## Depth of the charge in a degenerate accumulation layer

A metal gate and an insulator lie on a thick channel that fills $z>0$. The channel is a model of SrTiO$_3$ with a constant relative permittivity $\varepsilon_r=$ 300, so that $\varepsilon=\varepsilon_r\varepsilon_0$. The temperature is zero, the Fermi level in the bulk lies at the conduction band edge, and there is no fixed charge in the channel, in the insulator or at their interface.

The potential $\phi(z)$ is measured from the bulk, $\phi>0$ in the layer and $\phi\to0$ as $z\to\infty$. With $q>0$ the elementary charge, the band edge lies $q\phi(z)$ below the Fermi level. The Thomas-Fermi approximation fills the states locally up to this energy, right up to the interface:

$$
n(z)=\frac{\left[2m_d\,q\phi(z)\right]^{3/2}}{3\pi^2\hbar^3}.
$$

The density-of-states mass $m_d$ includes the band degeneracy; it is assumed to be 3 $m_e$. The volume density at the interface is $n_s=n(0)$, the surface potential is $\phi_s=\phi(0)$, and $Q=q\int_0^\infty n\,dz$ is the magnitude of the sheet charge. The charge centroid is

$$
\bar z=\frac{\int_0^\infty z\,n\,dz}{\int_0^\infty n\,dz}.
$$

The insulator has a thickness $t=$ 5 nm and an assumed relative permittivity of 20. Its permittivity is written $\varepsilon_{\rm ox}$ and its capacitance per area $C_{\rm ox}=\varepsilon_{\rm ox}/t$. The gate metal is taken as a perfect conductor.

**Problem.** For $\phi_s=$ 0.05 V, find the centroid, the sheet density $N=Q/q$, the gate voltage above flat band, and the ratio of the differential gate capacitance to $C_{\rm ox}$.

### A wrong attempt

**This attempt contains an error, and its answers are wrong.**

> Poisson's equation for the electrons is $\phi''=qn/\varepsilon$. Since $n\propto\phi^{3/2}$, it reads
>
> $$\phi''=\frac{qn_s}{\varepsilon}\left(\frac{\phi}{\phi_s}\right)^{3/2}.$$
>
> The trial function $\phi=\phi_s(1+z/L)^{-4}$ has the second derivative $20\,\phi_s L^{-2}(1+z/L)^{-6}$, and the right-hand side is $(qn_s/\varepsilon)(1+z/L)^{-6}$. The two agree if
>
> $$L=\sqrt{\frac{20\,\varepsilon\phi_s}{qn_s}}.$$
>
> The interface density is $n_s=$ 2.64 × 10²⁰ cm$^{-3}$, which gives $L=$ 7.93 nm.
>
> The length $L$ sets the extent of the layer, so the charge centroid is $\bar z=L$.
>
> The potential drop across the layer is that of a charge sheet at the centroid, $\phi_s=Q\bar z/\varepsilon$. Hence
>
> $$Q=\frac{\varepsilon\phi_s}{L},$$
>
> and the sheet density is $N=$ 1.05 × 10¹³ cm$^{-2}$.
>
> The gate voltage above flat band is $\phi_s+Q/C_{\rm ox}=$ 0.523 V.
>
> Because $n_s\propto\phi_s^{3/2}$, the length varies as $L\propto\phi_s^{-1/4}$ and the charge as $Q\propto\phi_s^{5/4}$. The channel capacitance is therefore $dQ/d\phi_s=5Q/(4\phi_s)=5\varepsilon/(4L)$. In series with the insulator it gives a gate capacitance of 0.922 $C_{\rm ox}$.

### The symptom

The attempt contains two descriptions of the same electrons, and they disagree. The profile gives the density $n=n_s(1+z/L)^{-6}$, whose integral is

$$
N=n_s\int_0^\infty\frac{dz}{(1+z/L)^6}=\frac{n_sL}{5}.
$$

With the values of the attempt this is 4.18 × 10¹³ cm$^{-2}$, whereas the attempt reports 1.05 × 10¹³ cm$^{-2}$. The definition of $L$ gives $qn_s=20\,\varepsilon\phi_s/L^2$, so the integrated charge is

$$
\frac{qn_sL}{5}=\frac{4\,\varepsilon\phi_s}{L},
$$

four times the charge in the attempt.

Gauss's law settles which value belongs to the profile. The field vanishes in the bulk, so the field at the channel side of the interface must satisfy $\varepsilon\left[-\phi'(0)\right]=Q$. The slope of the profile is $\phi'(0)=-4\phi_s/L$, which again yields $Q=4\varepsilon\phi_s/L$.

The power law in $\phi_s$ doesn't reveal the mistake. Both $\varepsilon\phi_s/L$ and $4\varepsilon\phi_s/L$ vary as $\phi_s^{5/4}$, since they differ by a constant factor.

### The faulty line

The faulty line is

$$
\bar z=L .
$$

It treats a scale parameter of the potential as the mean depth of the electrons. For an exponential density $n\propto e^{-z/L}$ the two would coincide, because

$$
\frac{\int_0^\infty z\,e^{-z/L}\,dz}{\int_0^\infty e^{-z/L}\,dz}=L .
$$

Here the density falls as $(1+z/L)^{-6}$. At $z=L$ the potential has dropped to $1/16$ of its surface value and the density to $1/64$. The fraction of electrons deeper than $L$ is

$$
\frac{\int_L^\infty(1+z/L)^{-6}\,dz}{\int_0^\infty(1+z/L)^{-6}\,dz}=2^{-5}=\frac1{32}.
$$

The line before it, which defines $L$, is correct. So is the relation $\phi_s=Q\bar z/\varepsilon$ used after it, as the following derivation shows.

### The mended derivation

**Profile.** Write Poisson's equation as

$$
\phi''=K\phi^{3/2},\qquad K=\frac{qn_s}{\varepsilon\phi_s^{3/2}} .
$$

By the local density relation, $K$ doesn't depend on $\phi_s$. Multiplication by $\phi'$ and integration give

$$
\frac12(\phi')^2=\frac25K\phi^{5/2}+\text{constant}.
$$

The potential is convex because $\phi''>0$, and it tends to zero, so $\phi'$ also tends to zero in the bulk. The constant therefore vanishes. A convex function that tends to zero from above cannot rise, which selects the negative root:

$$
\phi'=-\sqrt{\frac{4K}{5}}\;\phi^{5/4}.
$$

Division by $\phi^{5/4}$ and integration from the interface give

$$
\phi^{-1/4}=\phi_s^{-1/4}+\frac14\sqrt{\frac{4K}{5}}\;z .
$$

Multiplication by $\phi_s^{1/4}$ turns the right-hand side into $1+z/L$, with

$$
\frac1L=\frac{\phi_s^{1/4}}4\sqrt{\frac{4K}{5}},\qquad
L^2=\frac{20}{K\phi_s^{1/2}}=\frac{20\,\varepsilon\phi_s}{qn_s}.
$$

The boundary conditions thus lead to the closed profile

$$
\boxed{\;\phi(z)=\frac{\phi_s}{(1+z/L)^4},\qquad n(z)=\frac{n_s}{(1+z/L)^6}\;}
$$

**Centroid.** Set $u=1+z/L$. The first moment of the density is

$$
\int_0^\infty z\,n\,dz=n_sL^2\int_1^\infty(u-1)u^{-6}\,du
=n_sL^2\left(\frac14-\frac15\right)=\frac{n_sL^2}{20}.
$$

Division by $N=n_sL/5$ gives

$$
\boxed{\;\bar z=\frac L4\;}
$$

For the stated surface potential the centroid lies at 1.98 nm.

Why does the centroid lie so much closer to the interface than $L$? The plot compares the density $n/n_s$ of the layer with the exponential $e^{-z/L}$, whose centroid would be $L$, for $\phi_s=$ 0.05 V, $\varepsilon_r=$ 300 and $m_d=$ 3 $m_e$. The density of the layer falls much more steeply from the interface and has nearly vanished at $z=L$, where the exponential is still sizable.

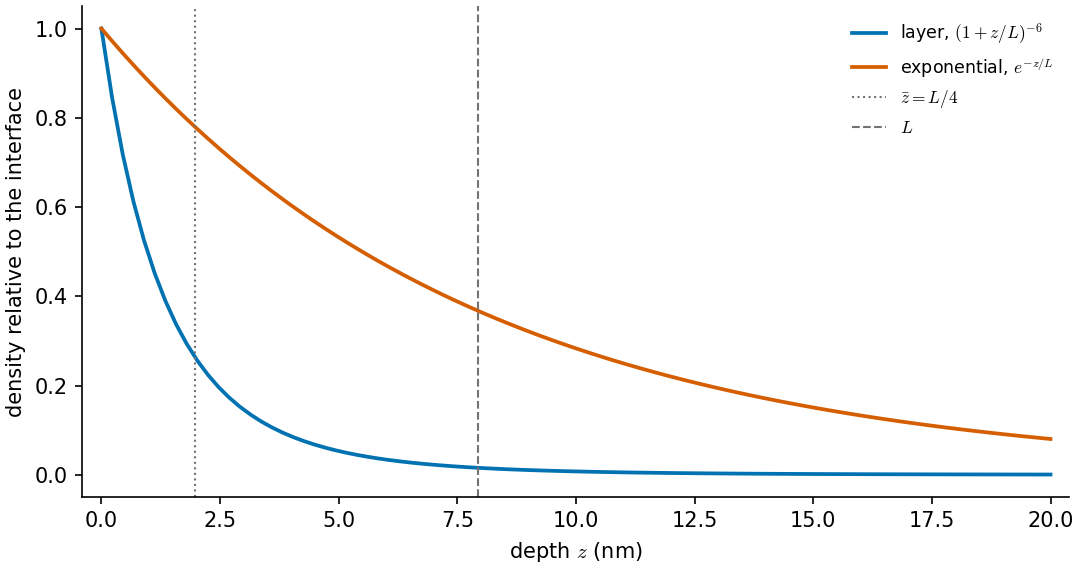

**Potential drop.** Poisson's equation and an integration by parts give

$$
\frac{Q\bar z}{\varepsilon}=\int_0^\infty z\,\phi''\,dz
=\Big[z\phi'\Big]_0^\infty-\int_0^\infty\phi'\,dz=\phi_s .
$$

The boundary term vanishes because $\phi'$ falls as $z^{-5}$ at large $z$. With $\bar z=L/4$ the relation becomes

$$
Q=\frac{4\,\varepsilon\phi_s}{L},
$$

in agreement with both the integrated density and Gauss's law. Insertion of $L$ gives the charge in terms of the surface values:

$$
Q=\sqrt{\frac45\,\varepsilon q n_s\phi_s}\;\propto\;\phi_s^{5/4}.
$$

The sheet density is $N=$ 4.18 × 10¹³ cm$^{-2}$.

**Gate voltage.** With no charge in the insulator or at the interface, the insulator carries the voltage $Q/C_{\rm ox}$. The gate voltage above flat band is

$$
V_G-V_{\rm FB}=\phi_s+\frac{Q}{C_{\rm ox}},
$$

which amounts to 1.94 V.

**Capacitance.** Differentiation of the $5/4$ power law gives the capacitance of the channel per area,

$$
C_{\rm ch}=\frac{dQ}{d\phi_s}=\frac54\,\frac{Q}{\phi_s}=\frac{5\varepsilon}{L}=\frac54\,\frac{\varepsilon}{\bar z}.
$$

The factor $5/4$ arises because the centroid moves toward the interface as the charge grows. Differentiation of the gate voltage with respect to $Q$ adds the inverse capacitances, $1/C_G=1/C_{\rm ox}+1/C_{\rm ch}$. The channel then acts as an added insulator thickness

$$
\Delta t=\frac{\varepsilon_{\rm ox}}{C_{\rm ch}}=\frac{\varepsilon_{\rm ox}L}{5\varepsilon},
\qquad \frac{C_G}{C_{\rm ox}}=\frac{t}{t+\Delta t}.
$$

For the model stack $\Delta t=$ 0.106 nm, and the gate capacitance is 0.979 $C_{\rm ox}$.

### The size of the error

At the fixed surface potential of 0.05 V the two sets of answers are as follows.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Centroid (nm) | 7.93 | 1.98 |
| Sheet density (cm$^{-2}$) | 1.05 × 10¹³ | 4.18 × 10¹³ |
| Gate voltage above flat band (V) | 0.523 | 1.94 |
| Added insulator thickness (nm) | 0.423 | 0.106 |
| $C_G/C_{\rm ox}$ | 0.922 | 0.979 |

The slip makes the centroid and the added thickness four times too large and the sheet density four times too small. The gate voltage comes out too low by 1.42 V, which is three quarters of the voltage across the insulator. The gate capacitance comes out too low by 5.85 percent. These values belong to the model with its assumed mass and insulator permittivity; the factor of four follows from the profile and depends on neither.

The error has another size if the sheet charge is fixed instead. The wrong relation assigns to each surface potential a quarter of the correct charge. To reach the same $Q$, it therefore requires a surface potential $\phi_w$ with

$$
\frac14\left(\frac{\phi_w}{\phi_s}\right)^{5/4}=1,
\qquad \frac{\phi_w}{\phi_s}=4^{4/5}.
$$

The surface potential is then overestimated by a factor of 3.03. Since $\bar z=\varepsilon\phi_s/Q$, the centroid inferred at fixed charge is too large by the same factor.